# How hydrogen in niobium responds through image fields

**Model.** Niobium is replaced by an isotropic, homogeneous, linear elastic medium with bulk modulus $K$ and shear modulus $\mu$. Each H atom is a centre of dilatation: in an applied dilatation $\theta$ its energy is $-P\theta$. Under uniform pressure $p$, $\theta=-p/K$. The energy $pP/K$ must equal $p\,\Delta V$, where $\Delta V$ is the volume the defect adds to a free body. Hence $P=K\Delta V$.

**Pause: do two centres interact in an infinite medium?**

No. The displacement $C\mathbf r/r^3$ has zero divergence away from its centre, so a second centre there feels $\theta=0$. This is the Bitter–Crum theorem.

**Pause: what does a free surface add?**

For a defect at the centre of a sphere of radius $R$, $u_r=C/r^2+br$ and $\sigma_{rr}=-4\mu C/r^3+3Kb$. Setting $\sigma_{rr}(R)=0$ gives $b=4\mu C/(3KR^3)$ and

$$\Delta V=4\pi C\,\gamma,\qquad \gamma=1+\frac{4}{3}\,\frac{\mu}{K}.$$

Neither $\Delta V=P/K$ nor the flux $4\pi C$ depends on body shape or defect position. The image field therefore adds the volume $\Delta V(1-1/\gamma)$ in any free body of volume $V$. Averaged over a uniformly distributed partner, the pair energy is

$$\bar E_{12}=-K\,\Delta V_1\Delta V_2\,\frac{1-1/\gamma}{V}.$$

With $n$ identical defects per undeformed volume there are $n^2V^2/2$ pairs for large $nV$, so the energy density is

$$w=-\tfrac12K(1-1/\gamma)(n\Delta V)^2.$$

## Baseline

Blaschke's compiled room-temperature constants are $C_{11}=$ 246.5 GPa, $C_{12}=$ 134.5 GPa and $C_{44}=$ 28.73 GPa. The model takes $K=(C_{11}+2C_{12})/3=$ 172 GPa and the Voigt average $\mu=(C_{11}-C_{12}+3C_{44})/5=$ 39.6 GPa, both held constant with temperature. Assumed are $\Delta V=$ 3 Å$^3$ and a density of H sites $N=$ 5.5 × 10²² cm$^{-3}$. At occupancy $c=n/N=$ 0.3, $w=$ −49.5 J/cm$^3$.

Let image fields be the sole H–H interaction, and let H mix randomly on the sites. Apart from terms linear in $c$, the free energy per site is

$$g=k_BT[c\ln c+(1-c)\ln(1-c)]-\tfrac12Jc^2,$$

with $J=K(1-1/\gamma)N\Delta V^2$. Its curvature is

$$g''=\frac{k_BT}{c(1-c)}-J.$$

Since $c(1-c)\le\tfrac14$, $g''$ is positive at every $c$ above $T_c=J/(4k_B)=$ 362 K, the model's critical temperature. The baseline, $T=$ 500 K, lies above it.

The plot below shows the temperature at which $g''=0$, $T=Jc(1-c)/k_B$, against occupancy for the free body, with $K=$ 172 GPa, $\mu=$ 39.6 GPa, $\Delta V=$ 3 Å$^3$ and $N=$ 5.5 × 10²² cm$^{-3}$ held fixed. Below the curve $g''$ is negative, and above it $g''$ is positive. The curve peaks at $T_c$ at $c=\tfrac12$, and the baseline point lies above even this peak.

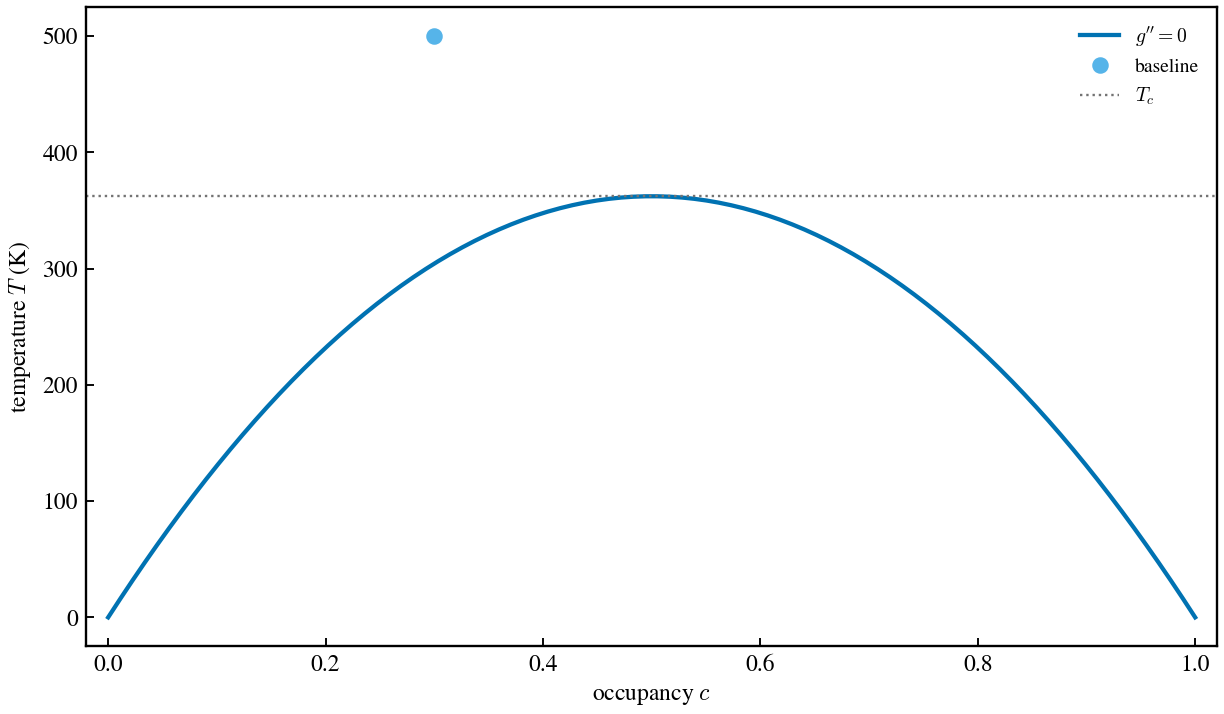

## Predict, then calculate

Change one condition at a time, keeping $n$ and $\Delta V$ fixed.

**1. Halve $\mu$ at fixed $K$. Does $w$ halve?**

*Reasoning.* The attraction weakens, but $1-1/\gamma=(4\mu/3)/(K+4\mu/3)$ also has $\mu$ in its denominator. More than half survives.

*Calculation.* The factor is $(K+4\mu/3)/[2(K+2\mu/3)]=$ 0.567, giving $w=$ −28.1 J/cm$^3$. Since $T_c\propto J$, it falls by the same factor, to 205 K.

**2. Clamp the surface at its defect-free position. Which sign?**

*Reasoning.* The image field must now cancel the outward flux $4\pi C=\Delta V/\gamma$. It compresses the body, so the H atoms repel.

*Calculation.* The energy density becomes $w_{\rm cl}=+K(n\Delta V)^2/(2\gamma)=$ 161 J/cm$^3$. The ratio to the free body is $-1/(\gamma-1)=$ −3.25. In $g''$, $-J$ is replaced by $+KN\Delta V^2/\gamma$, so the model has no critical point at $T>0$.

**3. Heat the free body to 600 K. Does the attraction change?**

*Reasoning.* No: $w$ contains no $T$. The mixing term in $g''$ grows in proportion to $T$ while $J$ stays fixed, so $g''$ rises by a larger factor than $T$.

*Calculation.* $T$ rises by a factor 1.20, and $g''$ by a factor 1.51, from 80.3 to 121 meV. A given small change in chemical potential $g'$ then changes $c$ by 0.662 times as much as before.